Student: The exercise hands me an arrival-time distribution that is nowhere negative and asks whether the flux goes negative. I don't see how the one can tell me about the other.

Lecturer: Start with the premises. A slow condensate of ⁸⁷Rb atoms, of mass m = 86.909 amu, moves along x. We model it as non-interacting atoms, all in one state, free of any potential and with positive momenta. A Bragg pulse has kicked part of the amplitude to a higher velocity. At t = 0, just after the pulse, the cloud is centred on the observation point X. Negative times refer to the same free evolution continued backwards.

Near the centre, the density at t = 0 has fringes in x, and Kijowski's arrival-time distribution Π at X has fringes in t. Contrast means (maximum − minimum)/(maximum + minimum). These values are made for the exercise, with independent standard errors:

Spacing of the density fringes: d = 1.20 ± 0.01 µm
Contrast of the density fringes: V = 0.55 ± 0.03
Period of the fringes of Π: τ = 412 ± 2 µs
Mean level of Π near t = 0, per atom: B = 10.3 ± 0.2 s⁻¹
Contrast of the fringes of Π: C = 0.90 ± 0.01

We want the two velocities, the kicked amplitude, the velocity width and the flux in the fringe minimum.

Student: Time is a parameter in the Schrödinger equation. Why should there be a probability density for it?

Lecturer: We can construct one. Write v = p/m and E = mv²/2. Integrals over p and E run from 0 to ∞, those over t cover the real line, and a star marks the complex conjugate. With ∫|φ|² dp = 1, the wave function is

ψ(x,t) = (2πħ)^(−1/2) ∫ φ(p) exp(ipx/ħ − iEt/ħ) dp,

and Kijowski's distribution is

Π(t) = (1/(2πmħ)) |∫ √p φ(p) exp(ipX/ħ − ip²t/(2mħ)) dp|².  (1)

As a squared modulus it cannot be negative. Now define an energy amplitude and its Fourier transform,

f(E) = v^(−1/2) φ(p) exp(ipX/ħ),
W[f](t) = (2πħ)^(−1/2) ∫ f(E) exp(−iEt/ħ) dE.

Since dE = v dp, we have ∫|f|² dE = 1 and Π = |W[f]|². Extend f by zero to negative E and use Plancherel's theorem:

∫ W[f₁]* W[f₂] dt = ∫ f₁* f₂ dE.  (2)

It gives ∫Π dt = 1. Letting the state evolve for a time t₁ multiplies f by exp(−iEt₁/ħ), which turns Π(t) into Π(t + t₁). Every arrival comes earlier by t₁, and that is time covariance.

Student: But we already have the flux to count what crosses X. Why isn't that the same function?

Lecturer: The flux is J = Re[ψ* (−iħ/m) ∂ψ/∂x], taken at X. In our notation,

J(X,t) = Re( W[f/√v]* W[f√v] ).  (3)

Its two factors differ, so nothing fixes its sign, although (2) gives ∫J dt = 1. For the moments, let f be continuously differentiable and zero outside a finite closed interval of positive energies. With a prime for d/dE, integration by parts gives tW[f] = W[−iħf′]. Hence

∫ tΠ dt = ∫ f* (−iħf′) dE.  (4)

Because v grows as √E, we have (f√v)′ = √v (f′ + f/(4E)), so

∫ tJ dt = Re ∫ f* (−iħ)(f′ + f/(4E)) dE = ∫ tΠ dt.

The extra term is imaginary and drops out: the means agree. The second moments do not:

∫ t²J dt = ħ² Re ∫ (f′ − f/(4E))* (f′ + f/(4E)) dE
= ∫ t²Π dt − (ħ/4)² ∫ |f|²/E² dE.

So Π and J are different functions for each such state.

Student: Equation (4) looks like the expectation value of a time operator, and Pauli's argument forbids that. A self-adjoint T with a time-covariant distribution would make exp(iεT/ħ) a unitary shift of the energy by any real ε. The spectrum of H would be the whole line, but here E ≥ 0.

Lecturer: The premise to examine is self-adjointness. Symmetrise the classical arrival time m(X − x)/p and you get the Aharonov-Bohm operator,

T = (m/2) [ (X − x) p⁻¹ + p⁻¹ (X − x) ].

With x = iħ ∂/∂p it acts as

Tφ = (mX/p) φ − (iħm/p) ∂φ/∂p + (iħm/(2p²)) φ.

Substituting the definition of f turns this into Tf = −iħf′, so [H,T] = iħ, and (4) is indeed its expectation value. For absolutely continuous, square-integrable functions with square-integrable derivatives,

⟨f₁|Tf₂⟩ − ⟨Tf₁|f₂⟩ = iħ f₁*(0) f₂(0).

Thus T is symmetric on the domain with f(0) = 0, while its adjoint T† needs no boundary condition.

Student: Then pick a better boundary condition and make it self-adjoint.

Lecturer: There is none. Take a time s > 0 and solve T†f = ±isf. The solutions are exp(∓sE/ħ). The first is square integrable on E ≥ 0 and the second is not, so the deficiency indices are 1 and 0. By von Neumann's theorem, a closed symmetric operator with these indices is maximally symmetric and has no self-adjoint extension.

Student: Without a spectral theorem, where do the probabilities come from?

Lecturer: For a set I of times, define an operator F(I) by requiring ⟨f|F(I)|f⟩ to be the integral of Π over I. These operators are positive, they add over disjoint sets, and the whole line gives the identity. They form a positive operator-valued measure, a POVM, and by (4) its first moment is T.

Now try Pauli's shift. Multiplying W[f] by exp(iεt/ħ) gives the transform of f(E + ε). So the operator ∫exp(iεt/ħ) dF(t) sends f(E) to f(E + ε), restricted to E ≥ 0. For ε > 0 it discards the part of the state below the energy ε. If the F(I) were all projectors, it would be unitary. They are therefore not all projectors, and Pauli's argument is respected.

Student: None of that proves that a detector records Π.

Lecturer: It doesn't. That our time record is Π is a premise of the exercise. For the inversion we also need a model state. Put X = 0 and take

φ(p) = [ g(p − mv₁) + A g(p − mv₂) ] / √(1 + A²),
g(k) = (4/(3mw))^(1/2) cos²(πk/(2mw)) for |k| < mw, and zero elsewhere.

The shape g is assumed, and so is a real A > 0, which puts a fringe maximum at t = 0. Write Δ = v₂ − v₁ for the kick and u = (v₁ + v₂)/2. For w < v₁ and 2w < Δ, all momenta are positive and the two components do not overlap in p. Then φ is normalised, since g² integrates to 1. The unknowns are v₁, v₂, A and the half-width w.

Take the narrow-packet limit, with the premises w ≪ v₁, mw|x| ≪ ħ and mwv₂|t| ≪ ħ. In each component, replace √p and the phase by their central values. The integral of g is √(4mw/3), so ψ becomes two plane waves with amplitudes √ρ and A√ρ, where

ρ = 2mw/(3πħ(1 + A²)).

The density and equations (1) and (3) become

|ψ(x,0)|² = ρ(1 + A²) [1 + V cos(2πx/d)],
Π(t) = B [1 + C cos(2πt/τ)],
J(0,t) = B [1 + K cos(2πt/τ)].

The momentum difference is mΔ and the energy difference is muΔ, so

d = 2πħ/(mΔ),  τ = d/u,  V = 2/(A + 1/A),  (5)
B = ρ(v₁ + A²v₂),  (6)
C = 2√(v₁v₂) A/(v₁ + A²v₂),  K = A(v₁ + v₂)/(v₁ + A²v₂).  (7)

Student: So backflow means K > 1. How can that happen when every momentum points forward?

Lecturer: The interference term of Π carries the geometric mean of the velocities, and that of J carries the larger arithmetic mean. Define η = Δ/(2u), so that v₁ = u(1 − η) and v₂ = u(1 + η). Then (5) and (7) give

η = πħτ/(md²),  K = C/√(1 − η²).  (8)

The flux turns negative during each period when C² + η² > 1. That answers your first question: d, τ and C decide it.

Now invert. Equation (5) gives Δ = 3.83 mm/s and u = 2.91 mm/s, hence η = 0.657, v₁ = 1.00 mm/s and v₂ = 4.83 mm/s. With r = A√(v₂/v₁), the contrast is C = 2r/(1 + r²), so

r = (1 ∓ S)/C,  S = √(1 − C²).

Student: Two roots. Then the data don't determine the state.

Lecturer: The fringes of Π don't, because C is unchanged under r → 1/r. The roots give A = 0.285 and A = 0.726, which predict density contrasts of 0.53 and 0.95. The datum V lies within one standard error of the first and more than ten from the second. We use V for this choice alone and keep the smaller root. The kicked fraction is then n = A²/(1 + A²) = 7.5 percent. Finally, (6) gives

w = 3πħB(1 + A²)/(2mv₁(1 + r²)) = 27.5 µm/s.

Both roots give the same K, since (8) contains no A.

Student: I distrust v₁. It is a difference of two larger numbers.

Lecturer: Then carry the errors through, to first order in small changes δ of the data. We have v₁ = d/τ − πħ/(md), and v₂ is the same with a plus sign. Differentiating,

δv₁ = v₂ δd/d − u δτ/τ,
δv₂ = v₁ δd/d − u δτ/τ.

Your suspicion is right: a relative error in d enters the relative error of v₁ multiplied by v₂/v₁ = 4.8. From (8),

δη/η = δτ/τ − 2(δd/d).

On the chosen root, (1 − r²)/(1 + r²) = S, so δC/C = S δr/r. With A = r√((1 − η)/(1 + η)) and 2r²/(1 + r²) = 1 − S,

δA/A = δC/(CS) − [η/(1 − η²)] δη/η,
δw/w = δB/B − δv₁/v₁ + 2n δA/A − (1 − S) δC/(CS).

In each line, collect the coefficient of every datum first. The data are independent, so the variance is the sum of the squares of coefficient times standard error. The model's parameters are

v₁ = 1.00 ± 0.04 mm/s,
v₂ = 4.83 ± 0.02 mm/s,
A = 0.285 ± 0.009,
w = 27.5 ± 1.3 µm/s.

Student: That is 4.3 percent on v₁ and 3.2 percent on A. Put those into (7), and the backflow might be noise.

Lecturer: Those errors are correlated, because they come from the same data. Differentiate (8) instead:

δK/K = δC/C + [η²/(1 − η²)] [δτ/τ − 2(δd/d)].

With σ for a standard error,

(σ(K)/K)² = (σ(C)/C)² + [η²/(1 − η²)]² [ (σ(τ)/τ)² + 4(σ(d)/d)² ].

The result is K = 1.19 ± 0.02. Its relative error, 1.7 percent, is smaller than that of v₁ or A, and K exceeds 1 by 9.4 standard errors.

At t = τ/2 the flux is J = B(1 − K). Since K does not depend on the datum B,

σ(J)² = (1 − K)² σ(B)² + B² σ(K)²,

which gives J = -2.0 ± 0.2 s⁻¹ per atom.

Student: You got that from plane waves, which can't be normalised. The negative sign could be an artefact of the limit.

Lecturer: We can check, now that we have the state. The small parameters are w/v₁ = 0.028, mwd/(2ħ) = 0.023 and mwv₂τ/(2ħ) = 0.037. Put the inferred, normalised φ into (1) and (3) and integrate numerically at t = τ/2, without taking the limit:

Π = 1.030 s⁻¹, against B(1 − C) = 1.030 s⁻¹,
J = −1.993 s⁻¹, against B(1 − K) = −1.994 s⁻¹.

Both pairs agree to better than one part in a thousand. The model state has no negative momentum, and its Π and J have the same normalisation and the same mean. Yet at t = τ/2 its arrival-time density is positive while probability flows backwards through X.

The flux dips below zero in an interval around t = τ/2, where Π has a positive minimum. The curves show both at X over one period τ = 412 µs in the narrow-packet limit, oscillating about the same level B = 10.3 s⁻¹ with contrasts C = 0.90 for Π and K = 1.19 for J. The two points are the full integrals at t = τ/2, and they fall on the minima of the curves.

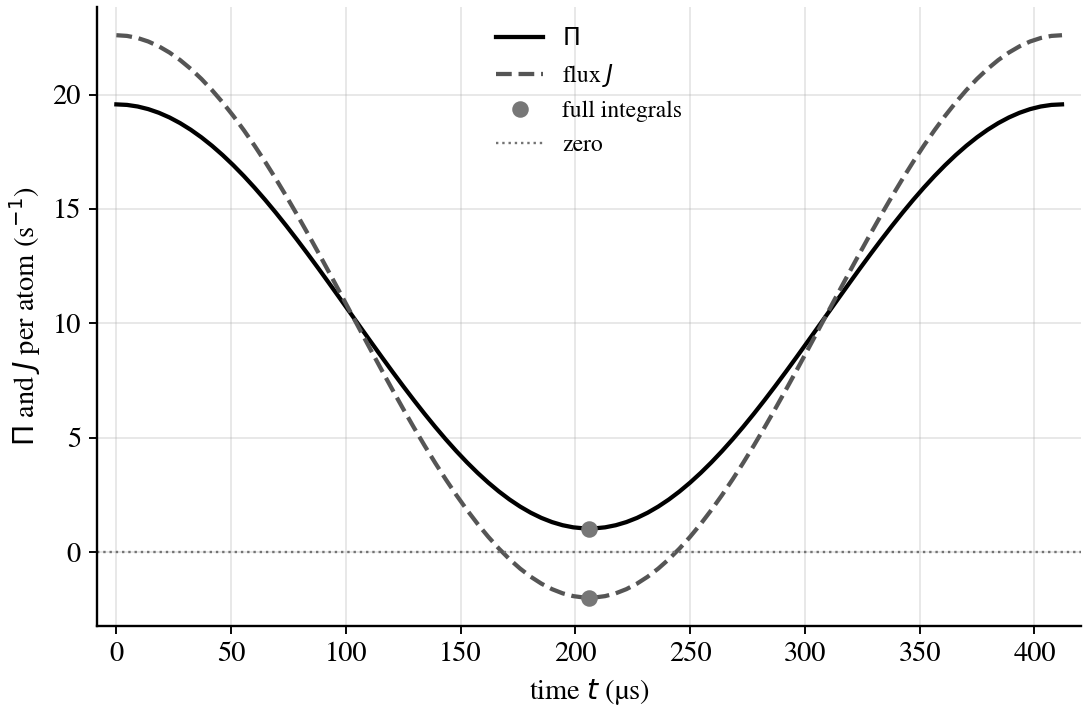

